An electron moves in a plane around a fixed charge $Z$ with the usual $1/r$ attraction. Its Dirac equation has two radial components, $f$ and $g$, and the lowest level can be found by following a single angle, $\theta=\arctan(g/f)$. Replace the point charge by a small core of radius $R$ with constant potential inside. Start at the core edge, integrate outward with a trial energy $E$ (rest energy included), integrate inward from far away, and adjust $E$ until the two angles meet. With $r$ in units of $1/c$ bohr, where $c$ is the speed of light in atomic units, the rule for each step is

$$\frac{d\theta}{d\ln r}=\frac Zc-\frac12\sin2\theta+r\left(\frac{E}{c^2}-\cos2\theta\right).$$

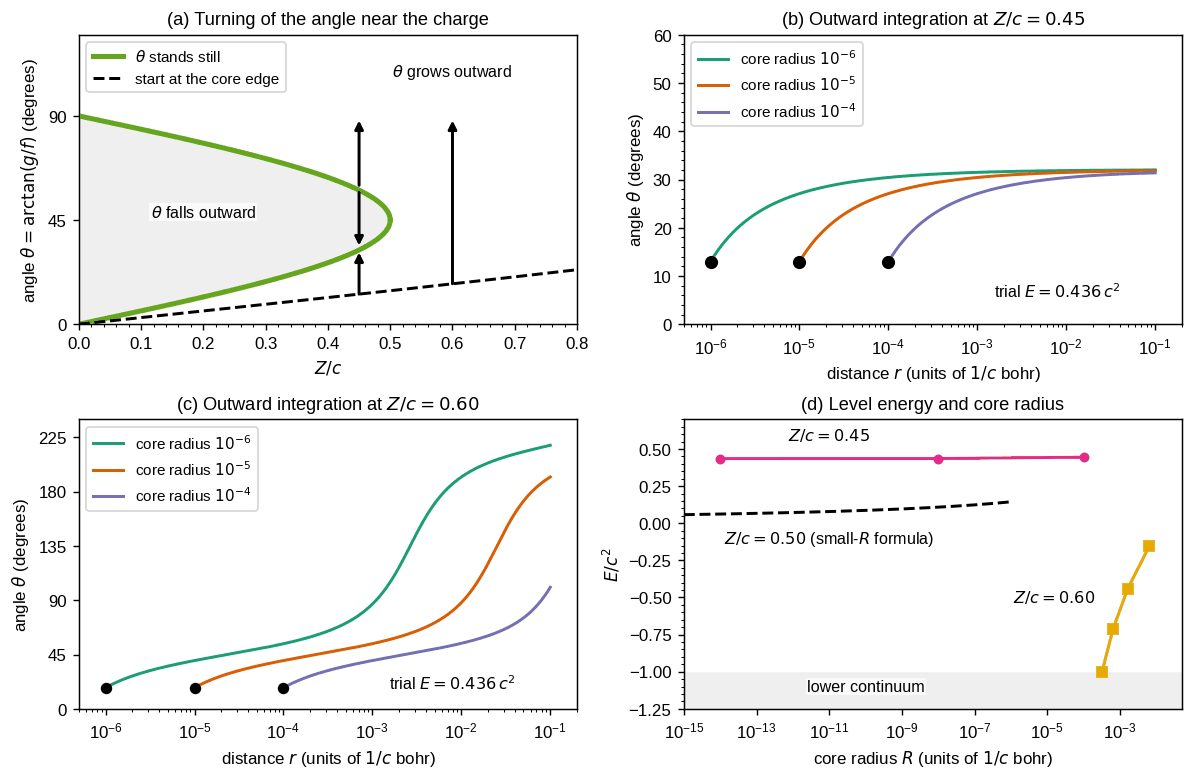

**Panel (a), dashed line: the starting value.** For a tiny core, mass and energy are negligible beside the potential inside it. The starting angle then depends on $Z/c$ alone. That is why the three black dots in (b) share one height, although their radii differ.

**Panel (a), green curve: where the integration can rest.** Close to the charge the last term of the rule is negligible, so $\theta$ stands still when $\sin2\theta=2Z/c$. Follow the arrows at $Z/c=0.45$: they converge on the lower branch and leave the upper one. The dashed line passes below both, so the integration is caught by the stable branch. A sine cannot exceed 1, which fixes the tip of the curve.

**Panel (b), right-hand end: forgetting the core.** Near the plateau, the remaining gap shrinks as $r^{-\cos2\theta}$, with $\theta$ taken at the plateau. Read that angle, double it and take the cosine. The result is the exponent, and it is also the height of the magenta dots in (d), in units of $c^2$. The rule shows why: if $E/c^2=\cos2\theta$, the last term vanishes too, and the angle can stay constant all the way out. This constant angle is also the one that a decaying solution needs at large $r$, so it gives the point-charge level.

**Panel (c), the bend in the teal curve: no resting place.** At $Z/c=0.60$ the angle only slows down. Near 45° the rule gives a rate of about $0.6-0.5=0.1$; near 135° it gives about $0.6+0.5=1.1$, eleven times faster. Compare the slopes there. The trial energy is the same as in (b), but here it is only a test value, not a level.

**Panel (c), from the teal dot upward: measuring a half turn.** Find where the teal curve is 180° above its start. Both components have then changed sign, and their ratio is back at its starting value. Without the small last term, this takes

$$\Delta\ln r=\frac{\pi}{\sqrt{0.6^2-0.5^2}}\approx9.5,$$

or about 4.1 decades of $r$. Check it on the axis. Making the core smaller adds room for more turning, so the angle arriving at $r=0.1$ keeps its memory of $R$.

**Panel (d), yellow squares: the core radius becomes physics.** Go from the rightmost square to the leftmost. $R$ shrinks by a factor of 20, and the level crosses much of the gap to reach the edge of the lower continuum. A smaller core has turned $\theta$ further by any given $r$; a lower $E$ slows the turning and restores the match. Here $R$ cannot be treated as a numerical setting to be made ever smaller: it must describe the actual size of the charge.

**Panel (d), magenta dots: the core radius as a numerical setting.** Over ten decades of $R$ the level hardly moves. At $Z/c=0.45$ a smaller core means a better approximation to the point charge, and the answer converges.

**Panel (d), dashed line: convergence at the border.** At $Z/c=0.50$ the small-core estimate is $E/c^2\approx2/\ln(1/R)$. Compare its heights at $R=10^{-6}$ and $10^{-12}$: squaring the radius halves the energy. The limit is zero, but each further halving demands another squaring of $R$.